Student: Three cores run the same instructions in lockstep, and a voter passes on the majority result. That triples the rate of upsets. Why should this triple modular redundancy, TMR, lengthen the mean time to failure?

Lecturer: That depends on how fast a corrupted core is repaired, so we need premises. Each good core is corrupted at a constant rate λ, independently of the others, and stays corrupted until it is resynchronised. Meanwhile the two good cores keep running, remain exposed, and supply the state that is copied into it. The repair time runs from the upset to the end of the copy, so it includes the wait for detection. It is exponentially distributed, with rate μ and mean m = 1/μ.

A further upset in the corrupted core changes nothing. Two cores corrupted at once count as system failure, whether or not their errors agree. The voter is perfect for now, and we start with three good cores. T denotes the mean time to the first system failure, the MTTF.

Student: Then T is a time built from two rates. But 1/λ, 1/μ and μ/λ² are all times, so dimensions can't decide among them.

Lecturer: They reduce two variables to one. With the ratio r = μ/λ, the answer must have the form T = G(r)/λ. A single core has MTTF 1/λ, so G is the gain over a single core.

To find G, label the working states by their number of good cores, and call the mean remaining lifetimes T₃ = T and T₂. State 3 is left at rate 3λ, for state 2. State 2 is left at rate 2λ + μ, and the exit leads back to state 3 with probability μ/(2λ + μ). The waiting times have no memory, so

T₃ = 1/(3λ) + T₂,
T₂ = 1/(2λ + μ) + μT₃/(2λ + μ).

Substitute the second equation into the first and multiply by (2λ + μ)/(2λ):

T = (2λ + μ)/(6λ²) + 1/(2λ) = (5λ + μ)/(6λ²).

Hence G = (5 + r)/6.

Student: At r = 0 that is 5/6. Three cores do worse than one!

Lecturer: In the mean they do. Without repair you wait 1/(3λ) for the first upset and 1/(2λ) for the second, a total of 5/(6λ). Factor out the leading term at each end:

slow repair, r ≪ 5: T = [5/(6λ)](1 + r/5),
fast repair, r ≫ 5: T = [μ/(6λ²)](1 + 5/r).

G is linear in r, so neither bracket has further terms. TMR breaks even with a single core at r = 1, and the two asymptotes cross at r = 5. The fast-repair form μ/(6λ²) falls short of T by the fraction 5/(5 + r), which drops to 0.01 at r = 495.

Student: I distrust the λ². Twice as many upsets should mean half the lifetime.

Lecturer: Failure takes a coincidence. First upsets arrive at rate 3λ, and each is followed by a fatal second one with probability p = 2λ/(2λ + μ). For fast repair p tends to 2λ/μ, and the product is 6λ²/μ. Doubling λ doubles both the number of vulnerable intervals and the risk in each. For general r the scaling exponents are

∂ln T/∂ln μ = r/(5 + r),
∂ln T/∂ln λ = −1 − r/(5 + r).

They sum to −1, as dimensional analysis demands. Your exponent of −1 belongs to slow repair, −2 belongs to fast repair, and r = 5 lies halfway.

Student: A mean still doesn't tell me whether the system survives a run of given length.

Lecturer: For that we need the reliability R(t) = P₃ + P₂, the sum of the probabilities of the working states at time t. With primes for time derivatives,

P₃′ = −3λP₃ + μP₂,
P₂′ = 3λP₃ − (2λ + μ)P₂.

Adding gives R′ = −2λP₂. Differentiate again and use P₃ = R − P₂:

R″ + aR′ + bR = 0, with a = 5λ + μ and b = 6λ²,

where R(0) = 1 and R′(0) = 0. The decay rates are the roots of s² − as + b = 0. They are real and distinct, since a² − 4b ≥ λ². The larger is s₂ = [a + √(a² − 4b)]/2, the smaller is s₁ = b/s₂, and

R(t) = [s₂ exp(−s₁t) − s₁ exp(−s₂t)]/(s₂ − s₁).

Integrating over all time gives 1/s₁ + 1/s₂ = a/b, which is T again.

Student: What do those two rates become at the two ends?

Lecturer: Put x = s/λ, so that x² − (5 + r)x + 6 = 0. At r = 0 the roots are 2 and 3, and implicit differentiation gives dx/dr = x/(2x − 5 − r). For small r, therefore,

s₁ = λ(2 − 2r + …), s₂ = λ(3 + 3r + …).

For large r, iterate x₁ = 6/(5 + r − x₁) and use x₂ = 5 + r − x₁:

s₁ = (6λ²/μ)(1 − 5/r + …), s₂ = μ(1 + 5/r − 6/r² + …).

The fast rate tends to the repair rate and the slow one to 1/T. As r grows at fixed t/T, the ratio s₁/s₂ vanishes and R tends to exp(−t/T).

Student: Then for r above 1, TMR should be the safer choice for a run of any length.

Lecturer: That takes r ≥ 2. Our solution can be written

R exp(s₁t) = 1 + s₁[1 − exp(−(s₂ − s₁)t)]/(s₂ − s₁),

which exceeds 1 for t > 0 and stays bounded. If s₁ ≤ λ, then R lies above the single-core reliability exp(−λt) at every t > 0. If s₁ > λ, it eventually falls below. The quadratic in x takes the value 2 − r at x = 1, and its larger root is at least 3, so s₁ ≤ λ is equivalent to r ≥ 2. For r between 1 and 2, TMR has the better mean and the worse tail.

Conversely, a worse mean can go with a better start. At r = 0, with y = exp(−λt), we have R = 3y² − 2y³ and R − y = y(1 − y)(2y − 1). Unrepaired TMR is thus safer than a single core until t = (ln 2)/λ.

Student: So short runs are protected even without repair. When does repair begin to count?

Lecturer: The failure probability Q = 1 − R obeys Q″ + aQ′ + bQ = b, with Q and Q′ initially zero. Matching powers of t gives, for at ≪ 1,

Q = 3λ²t²[1 − (5λ + μ)t/3 + …].

The leading term counts three pairs of cores, each with probability (λt)² of being hit twice over, once in each core. Repair first enters in the correction.

To go further for large r, hold μ and t fixed and keep the lowest order in λ. The equation becomes Q″ + μQ′ = 6λ², with solution

Q ≈ (6λ²/μ²)[μt − 1 + exp(−μt)].

For m ≪ t ≪ T this is (6λ²/μ)(t − m). The quadratic asymptote 3λ²t² and the linear asymptote 6λ²t/μ cross at t = 2m. So Q grows quadratically up to about two repair times, then linearly, and saturates on the scale T.

Student: I object to the exponential repair time. If the copy takes a fixed number of clock cycles, the process has memory and your rate equations don't apply.

Lecturer: Then let each repair have a duration D with any distribution of mean m, drawn afresh each time and independent of the upsets. Angle brackets denote the average over D. A second upset beats the repair with probability

p = 1 − ⟨exp(−2λD)⟩.

For given D, the mean stay in state 2 is the integral of exp(−2λt) from 0 to D, namely [1 − exp(−2λD)]/(2λ). Its average is p/(2λ). A successful repair restarts the whole process, so T = 1/(3λ) + p/(2λ) + (1 − p)T, or

T = 1/(3λp) + 1/(2λ).

The exponential case, p = 2λ/(2λ + μ), returns our first result.

Now let λm become small, keeping the shape of the distribution fixed and its third moment finite. Write its variance as c²m². Then p = 2λm[1 − (1 + c²)λm + …], and

T = 1/(6λ²m) + (4 + c²)/(6λ) + terms of order m.

The leading term depends on the distribution through its mean alone. Exponential repair has c² = 1 and a fixed duration has c² = 0, so in this limit fixing the whole repair time, detection included, at the same mean m lowers T by 1/(6λ).

Student: That rests on small λm. For slow repair the shape could matter more.

Lecturer: It changes the form of the correction. For a fixed duration, p = 1 − exp(−2λm), and at large λm

T = 5/(6λ) + exp(−2λm)/(3λ) + ….

The benefit of repair dies exponentially with m, whereas for exponential repair it is 1/(6λ²m). Break-even with a single core needs p = 2/3. A fixed duration reaches that at λm = (ln 3)/2 = 0.549, against λm = 1 for exponential repair.

Student: Either way T grows without bound as m shrinks. Yet a fault in the voter, or one event that corrupts two cores, leaves no time for any repair.

Lecturer: Such events need a third rate. Return to exponential repair, and add independent events of constant rate ν that are fatal in either working state, with λ still counting single-core upsets. They supply a second dimensionless ratio, β = ν/λ. The reliability becomes exp(−νt)R(t), so the new MTTF, Θ, is the Laplace transform of R at ν. Transforming the equation for R gives (ν² + aν + b)Θ = ν + a, that is,

1/Θ = ν + 6λ²/(5λ + μ + ν).

For ν ≪ a, expansion gives 1/Θ = 1/T + ν[1 − 6/(5 + r)² + …]. For ν ≫ a it gives 1/Θ = ν(1 + 6/β² + …), where repair has dropped out of the leading correction too. At every repair rate Θ is less than 1/ν, and for large r at fixed β it approaches that ceiling as

Θ = (1/ν)[1 − 6/(βr) + …].

The two terms of 1/Θ are equal at

r* = 6/β − 5 − β,

which is positive for β < 1. There Θ is half its ceiling, so all further speeding up of repair gains at most a factor of 2.

Student: Then the λ² law holds in a window, rather than for all fast repair.

Lecturer: Yes. Take β ≪ 1 and let ν scale with λ, so that β stays fixed. From 1/(λΘ) = β + 6/(5 + r + β) we read three regimes:

r ≪ 5: Θ ≈ 5/(6λ),
5 ≪ r ≪ 6/β: Θ ≈ μ/(6λ²),
r ≫ 6/β: Θ ≈ 1/(βλ).

As λ rises at fixed μ, the exponent of λ goes from −1 towards −2 and back to −1.

How wide is the window in which the λ² law holds? The plot shows λΘ against r for an assumed β = 0.001, together with λT, which leaves out the common fatal events, and the fast-repair form r/6. Both lifetimes start near 5/6 and join the line r/6 beyond r ≈ 5, but while λT stays on it, λΘ bends away around r* = 5995 and levels off at the ceiling 1/β = 1000.

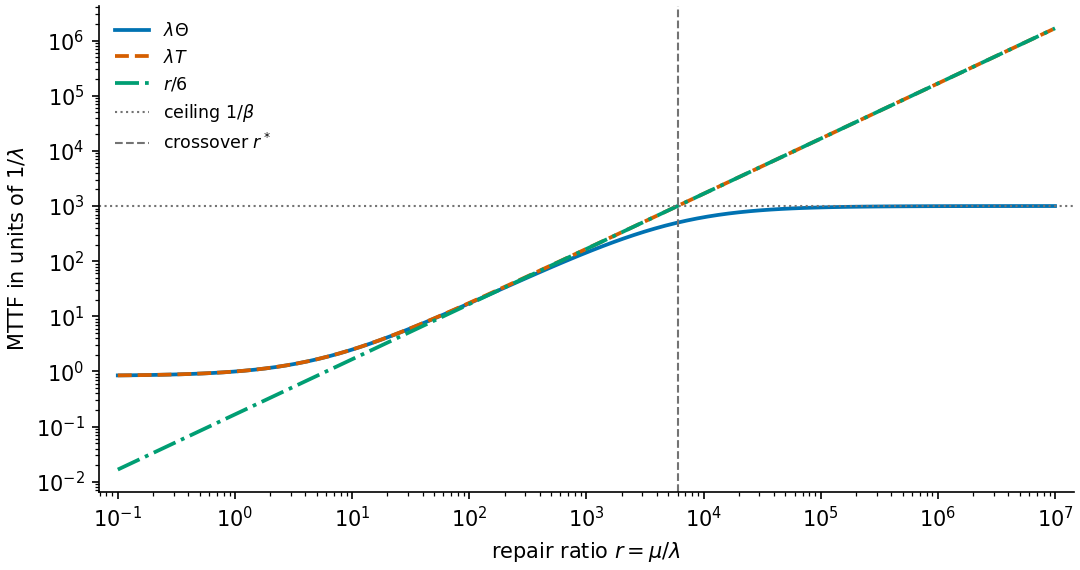

Student: Where do three actual numbers for λ, μ and ν put our lockstep cores?

Lecturer: Take a model system with an assumed upset rate λ = 10⁻⁶ s⁻¹ per core, an assumed mean resynchronisation time m = 0.1 s and an assumed β = 0.001. All the following results belong to this model, with a year of 365.25 days.

A single core lasts 11.6 days on average, and unrepaired TMR lasts 9.65 days. With resynchronisation r = 1.00 × 10⁷, and a perfect voter gives T = 5.28 × 10⁴ years. A fixed repair duration would shorten that by 1.93 days.

The ceiling 1/ν, however, is 31.7 years. The crossover is at r* = 5995, a mean repair time of 167 s, so our cores lie well beyond the window. Varying the assumed repair time gives:

m = 0.001 s: T = 5.28 × 10⁶ years, Θ = 31.7 years
m = 0.1 s: T = 5.28 × 10⁴ years, Θ = 31.7 years
m = 10 s: T = 528 years, Θ = 29.9 years
m = 1000 s: T = 5.31 years, Θ = 4.55 years
m = 100000 s: T = 0.0792 years, Θ = 0.0790 years

Student: And what is the risk in a run of 30 days?

Lecturer: A single core fails with probability 0.925. Unrepaired TMR fails with probability 0.984, which is higher because the run outlasts (ln 2)/λ = 8.02 days. With m = 0.1 s and a perfect voter, the run lies in the linear regime and Q = 1.56 × 10⁻⁶. Including ν raises the failure probability to 1 − exp(−νt)R = 0.00259.

Student: So in this model the common fatal events set the lifetime, and faster resynchronisation buys little.

Lecturer: The scaling shows both. Doubling λ at fixed β and μ divides T by 4.00 but divides Θ by 2.00. Cutting m from 0.1 s to 0.001 s lengthens Θ by 0.059 percent, while cutting ν to a tenth at the original m multiplies Θ by 9.95.